\section{Early failures of a SiON/HfSiO gate stack that breaks down layer by layer}

\subsection{Problem}

A chip contains $N=10^{6}$ identical transistors. Each gate stack is a SiON interlayer below a HfSiO layer. From $t=0$ on, all gates are held at the same constant voltage and temperature. The stack is described by a model with these premises:

\begin{itemize}
\item The SiON layer fails after a duration $T_1$. Until then the HfSiO layer does not age.
\item The HfSiO clock starts at the SiON failure, and the HfSiO layer fails after a further duration $T_2$. The stack has then failed, at the time $T=T_1+T_2$.
\item $T_1$ and $T_2$ are independent Weibull variables,
\begin{equation}
F_i(t)=\Pr(T_i\le t)=1-\exp\!\left[-\left(\frac{t}{\eta_i}\right)^{\beta_i}\right],\qquad i=1,2 ,
\label{eq:weibull}
\end{equation}
with scale $\eta_i>0$ in seconds and dimensionless shape $\beta_i>0$.
\item Different transistors fail independently, and the chip fails with its first failed stack.
\end{itemize}

The four Weibull parameters are assumed. They hold for the gate area of one transistor at the given voltage and temperature, and those of HfSiO hold for the layer above a failed interlayer.

\begin{center}
\begin{tabular}{lll}
Stage & assumed shape & assumed scale \\ \hline
1: SiON failure & $\beta_1=0.9$ & $\eta_1=2 \times 10^{10}\,\mathrm{s}$ \\
2: HfSiO wear-out & $\beta_2=1.4$ & $\eta_2=5 \times 10^{11}\,\mathrm{s}$
\end{tabular}
\end{center}

\begin{enumerate}
\item Derive the failure law of one stack at early times.
\item What fraction of the stacks has failed at $t_m=3 \times 10^{7}\,\mathrm{s}$, and how far can the early law be off there?
\item What is the probability that a chip has failed at $t_m$? At what time $t_p$ has a fraction $p=0.01$ of the chips failed?
\item Which $t_p$ follows if both clocks are started at $t=0$, and which if the SiON stage is skipped?
\item By what factor does $t_p$ fall if the chip has ten times as many transistors?
\item A stack fails at an early time $t$. What share of $t$ did it spend, on average, in the HfSiO stage?
\end{enumerate}

\subsection{Solution}

\subsubsection{1. The early law}

Suppose that the SiON layer fails between $s$ and $s+ds$. The stack has failed by time $t$ if the HfSiO layer then lasts no longer than $t-s$. Because the durations are independent, the probabilities multiply, and the sum over all $s$ is
\begin{equation}
F(t)=\int_0^t f_1(s)\,F_2(t-s)\,ds ,\qquad
f_1(s)=\frac{\beta_1}{\eta_1}\left(\frac{s}{\eta_1}\right)^{\beta_1-1}
\exp\!\left[-\left(\frac{s}{\eta_1}\right)^{\beta_1}\right].
\label{eq:conv}
\end{equation}
The density $f_1=dF_1/ds$ has the unit $1/\mathrm{s}$ and $ds$ has the unit $\mathrm{s}$, so $F$ is a pure number.

Define the dimensionless quantities
\begin{equation}
X_1(t)=\left(\frac{t}{\eta_1}\right)^{\beta_1},\qquad
X_2(t)=\left(\frac{t}{\eta_2}\right)^{\beta_2}
\end{equation}
and substitute $s=xt$. Then
\begin{equation}
F(t)=X_1\int_0^1 \beta_1x^{\beta_1-1}\,e^{-X_1x^{\beta_1}}
\left[1-e^{-X_2(1-x)^{\beta_2}}\right]dx .
\label{eq:scaled}
\end{equation}
This is still the full distribution of the model.

Early times are those with $X_1\ll1$ and $X_2\ll1$. To leading order the first exponential is 1 and the bracket is $X_2(1-x)^{\beta_2}$. What remains is a beta integral,
\begin{equation}
\int_0^1x^{a-1}(1-x)^{b-1}dx=\frac{\Gamma(a)\Gamma(b)}{\Gamma(a+b)},\qquad a,b>0 ,
\label{eq:beta}
\end{equation}
with $a=\beta_1$ and $b=\beta_2+1$. With $\beta_1\Gamma(\beta_1)=\Gamma(\beta_1+1)$ the early law becomes
\begin{equation}
F_e(t)=C\left(\frac{t}{\eta_1}\right)^{\beta_1}\left(\frac{t}{\eta_2}\right)^{\beta_2},
\qquad
C=\frac{\Gamma(\beta_1+1)\,\Gamma(\beta_2+1)}{\Gamma(\beta_1+\beta_2+1)} .
\label{eq:early}
\end{equation}

The exponents add: on a plot of $\ln F$ against $\ln t$ the early slope is $\beta_1+\beta_2$, which is steeper than that of either layer. The law does not change when the two layers exchange their parameters, as it must be for a sum $T_1+T_2$.

The factor $C$ accounts for the shared time. It equals the integral of $\beta_1x^{\beta_1-1}(1-x)^{\beta_2}$ from 0 to 1. Since $(1-x)^{\beta_2}<1$ for $0<x\le1$, and $\beta_1x^{\beta_1-1}$ integrates to 1, it follows that $C<1$.

\paragraph{Check with exponential stages.} For $\beta_1=\beta_2=1$ and $\eta_1\neq\eta_2$ the integral \eqref{eq:conv} is elementary:
\begin{equation}
F(t)=1-\frac{\eta_2e^{-t/\eta_2}-\eta_1e^{-t/\eta_1}}{\eta_2-\eta_1}
=\frac{t^2}{2\eta_1\eta_2}+O(t^3).
\end{equation}
Equation \eqref{eq:early} gives the same term, because $C=\Gamma(2)\Gamma(2)/\Gamma(3)=1/2$.

\paragraph{Limits on the error.} For $y\ge0$,
\begin{equation}
y\,e^{-y/2}\le 1-e^{-y}\le y .
\label{eq:ineq}
\end{equation}
The left part follows from $1-e^{-y}=2e^{-y/2}\sinh(y/2)$ and $\sinh(y/2)\ge y/2$. Apply \eqref{eq:ineq} to the bracket in \eqref{eq:scaled} with $y=X_2(1-x)^{\beta_2}\le X_2$, and use $e^{-X_1}\le e^{-X_1x^{\beta_1}}\le1$. The result is
\begin{equation}
F_e(t)\,e^{-X_1(t)-X_2(t)/2}\;\le\;F(t)\;\le\;F_e(t) .
\label{eq:bounds}
\end{equation}
The early law is therefore an upper limit on the failed fraction at every $t>0$, and $X_1+X_2/2$ is an upper limit on its relative excess, measured as $\ln(F_e/F)$. The limits also prove that $F/F_e\to1$ as $t\to0$.

\paragraph{Numbers for the prefactor.} With the assumed shapes,
\begin{equation}
C=\frac{\Gamma(1.90)\,\Gamma(2.40)}{\Gamma(3.30)}
=\frac{0.9618\times 1.242}{2.683}
=0.4452 .
\end{equation}

\subsubsection{2. Failed stacks at $t_m$}

The two time ratios are
\begin{equation}
\frac{t_m}{\eta_1}=\frac{3 \times 10^{7}\,\mathrm{s}}{2 \times 10^{10}\,\mathrm{s}}=0.00150,\qquad
\frac{t_m}{\eta_2}=\frac{3 \times 10^{7}\,\mathrm{s}}{5 \times 10^{11}\,\mathrm{s}}=6.00 \times 10^{-5} .
\end{equation}
Raised to their shapes, they give
\begin{equation}
X_1(t_m)=0.00287,\qquad X_2(t_m)=1.23 \times 10^{-6} .
\end{equation}
Here $X_1$ and $X_2$ are the early forms of the probabilities that each layer, taken alone and aged from zero for the whole time $t_m$, has failed. The stack has the smaller probability
\begin{equation}
F_e(t_m)=C\,X_1X_2=0.4452\times 0.00287\times 1.23 \times 10^{-6}=1.57 \times 10^{-9} .
\end{equation}
By \eqref{eq:bounds}, $\ln(F_e/F)$ lies between 0 and $X_1+X_2/2=0.00287$. Numerical integration of \eqref{eq:scaled} gives $F/F_e=0.99913$, inside these limits.

\subsubsection{3. From the stack to the chip}

A chip survives if all $N$ stacks survive. Independence gives
\begin{equation}
F_{\mathrm{chip}}(t)=1-\left[1-F(t)\right]^N .
\label{eq:chip}
\end{equation}
At $t_m$ the early law yields
\begin{equation}
F_{\mathrm{chip}}(t_m)=1-\left[1-F_e(t_m)\right]^{N}=0.00157 .
\end{equation}

For the time $t_p$, set $F_{\mathrm{chip}}=p$ and solve \eqref{eq:chip} for the failed fraction that a single stack may have:
\begin{equation}
F_*=1-(1-p)^{1/N}=1.005 \times 10^{-8} .
\label{eq:fstar}
\end{equation}
To invert the early law, collect its powers of $t$:
\begin{equation}
F_e(t)=\left(\frac{t}{\eta_e}\right)^{\beta_e},\qquad
\beta_e=\beta_1+\beta_2,\qquad
\eta_e=\eta_1\left(\frac{\eta_2}{\eta_1}\right)^{\beta_2/\beta_e}C^{-1/\beta_e} .
\label{eq:collect}
\end{equation}
The last two factors of $\eta_e$ are pure numbers, so $\eta_e$ has the unit of $\eta_1$. The values are $\beta_e=2.30$ and
\begin{equation}
\eta_e=2 \times 10^{10}\,\mathrm{s}\times 7.09\times 1.42
=2.02 \times 10^{11}\,\mathrm{s} .
\end{equation}
This scale belongs to the early power law. It exceeds $\eta_1$, so the condition $X_1\ll1$ is not met at $t=\eta_e$, and $\eta_e$ must not be read as the characteristic life of the stack.

Setting $F_e(t_p)=F_*$ gives
\begin{equation}
t_p=\eta_e\,F_*^{1/\beta_e}
=2.02 \times 10^{11}\,\mathrm{s}\times\left(1.01 \times 10^{-8}\right)^{1/2.30}
=6.72 \times 10^{7}\,\mathrm{s} .
\label{eq:tp}
\end{equation}

\paragraph{Error of the time.} Since $F\le F_e$, the full distribution reaches $F_*$ no earlier than $t_p$. An upper limit comes from a trial time one percent later, $t_u=\tfrac{101}{100}\,t_p=6.788 \times 10^{7}\,\mathrm{s}$. There the lower limit in \eqref{eq:bounds} is $1.022 \times 10^{-8}$, which already exceeds $F_*=1.005 \times 10^{-8}$. Because $F$ increases with $t$, the full model reaches $F_*$ between $t_p$ and $t_u$. The early law thus projects a time that is too short by less than one percent.

\subsubsection{4. Two shortcuts}

\paragraph{Both clocks start at $t=0$.} If the HfSiO layer aged from the beginning and the stack failed once both layers had failed, its failure time would be the larger of $T_1$ and $T_2$. Its distribution would be $F_1(t)F_2(t)$, with the early form $X_1X_2$. This is \eqref{eq:early} without the factor $C$, so the projected time is
\begin{equation}
t_{\parallel}=C^{1/\beta_e}\,t_p=0.703\times 6.72 \times 10^{7}\,\mathrm{s}=4.73 \times 10^{7}\,\mathrm{s} .
\end{equation}
The shift is toward shorter times because $C<1$.

\paragraph{The SiON stage is skipped.} The mean durations suggest this shortcut. With $y=(t/\eta_i)^{\beta_i}$ the mean of a Weibull variable is
\begin{equation}
\langle T_i\rangle=\int_0^\infty e^{-(t/\eta_i)^{\beta_i}}dt
=\frac{\eta_i}{\beta_i}\int_0^\infty y^{1/\beta_i-1}e^{-y}\,dy
=\eta_i\,\Gamma\!\left(1+\frac1{\beta_i}\right) .
\end{equation}
This gives $\langle T_1\rangle=2.10 \times 10^{10}\,\mathrm{s}$ and $\langle T_2\rangle=4.56 \times 10^{11}\,\mathrm{s}$. The SiON stage takes a fraction $0.0441$ of the mean stack life.

If the stack is nevertheless treated as a HfSiO layer that ages from $t=0$, the chip survives with probability $\exp[-N(t/\eta_2)^{\beta_2}]$. Setting this equal to $1-p$ gives
\begin{equation}
t_{\mathrm{HfSiO}}=\eta_2\left[\frac{-\ln(1-p)}{N}\right]^{1/\beta_2}
=9.69 \times 10^{5}\,\mathrm{s} .
\end{equation}
The sequential result $t_p$ is longer by a factor of $69.4$. The reason lies in \eqref{eq:early}: the early failure probability is that of the HfSiO layer alone, $X_2$, times $C X_1$. At $t_p$ this extra factor is $0.00264$. The mean life is an average over all stacks, whereas the first failure on a chip needs a stack in which both stages end early.

Setting the failed fraction of chips equal to $p$ picks out one time on each curve of the figure, which shows the early law and the two shortcuts for $N=10^{6}$ and the assumed Weibull parameters. Starting both clocks at $t=0$ moves the early part of the sequential curve to shorter times without changing its slope. Skipping the SiON stage gives a flatter curve, whose distance from the sequential one grows toward early times.

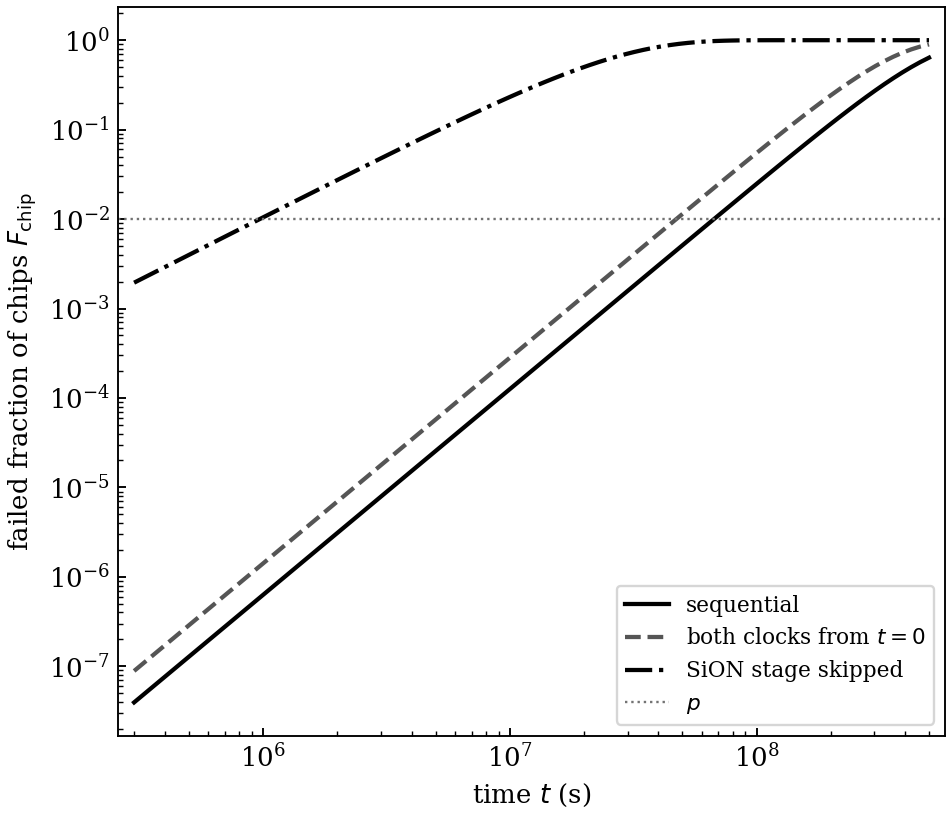

\subsubsection{5. Ten times as many transistors}

From \eqref{eq:fstar}, $-\ln(1-F_*)=-\ln(1-p)/N$. For $F_*\ll1$ the left side is $F_*$ to leading order, so $F_*\propto1/N$, and \eqref{eq:tp} gives
\begin{equation}
t_p\propto N^{-1/(\beta_1+\beta_2)} .
\end{equation}
Ten times as many transistors divide $t_p$ by $10^{1/2.30}=2.72$, to $2.47 \times 10^{7}\,\mathrm{s}$. Scaling with the HfSiO shape alone would divide it by $10^{1/1.4}=5.18$. The shape that belongs in the scaling rule is the sum of both.

\subsubsection{6. How an early failure divides its time}

Take a stack that fails at the time $t$. Its SiON layer failed at $s=xt$ with a probability density proportional to $f_1(s)f_2(t-s)$, where $f_2=dF_2/dt$. For $X_1,X_2\ll1$ the exponentials in both densities are 1 to leading order, which leaves
\begin{equation}
g(x)=\frac{x^{\beta_1-1}(1-x)^{\beta_2-1}}{\int_0^1z^{\beta_1-1}(1-z)^{\beta_2-1}dz} .
\end{equation}
The scales $\eta_1$ and $\eta_2$ have cancelled. The mean share of the HfSiO stage follows from \eqref{eq:beta}, applied to numerator and denominator:
\begin{equation}
\langle1-x\rangle
=\frac{\Gamma(\beta_2+1)\,\Gamma(\beta_1+\beta_2)}{\Gamma(\beta_2)\,\Gamma(\beta_1+\beta_2+1)}
=\frac{\beta_2}{\beta_1+\beta_2}=\frac{1.4}{2.30}=0.609 .
\end{equation}
In the mean stack life the HfSiO share is $0.956$. Early failures thus spend a smaller part of their life in the slow stage.

\subsection{Results}

\begin{center}
\begin{tabular}{ll}
Quantity & Value in the model \\ \hline
Prefactor $C$ & $0.445$ \\
Early slope $\beta_1+\beta_2$ & $2.30$ \\
Failed stacks at $t_m$ & $1.57 \times 10^{-9}$ \\
Failed chips at $t_m$ & $0.00157$ \\
$t_p$, sequential failure & $6.72 \times 10^{7}\,\mathrm{s}$ \\
$t_p$, both clocks from $t=0$ & $4.73 \times 10^{7}\,\mathrm{s}$ \\
$t_p$, SiON stage skipped & $9.69 \times 10^{5}\,\mathrm{s}$ \\
$t_p$, ten times as many transistors & $2.47 \times 10^{7}\,\mathrm{s}$ \\
HfSiO share of an early failure time & $0.609$
\end{tabular}
\end{center}

Apart from the two shortcut rows, these values rest on the assumed Weibull parameters, on the independence of $T_1$ and $T_2$, and on a HfSiO clock that starts at the SiON failure.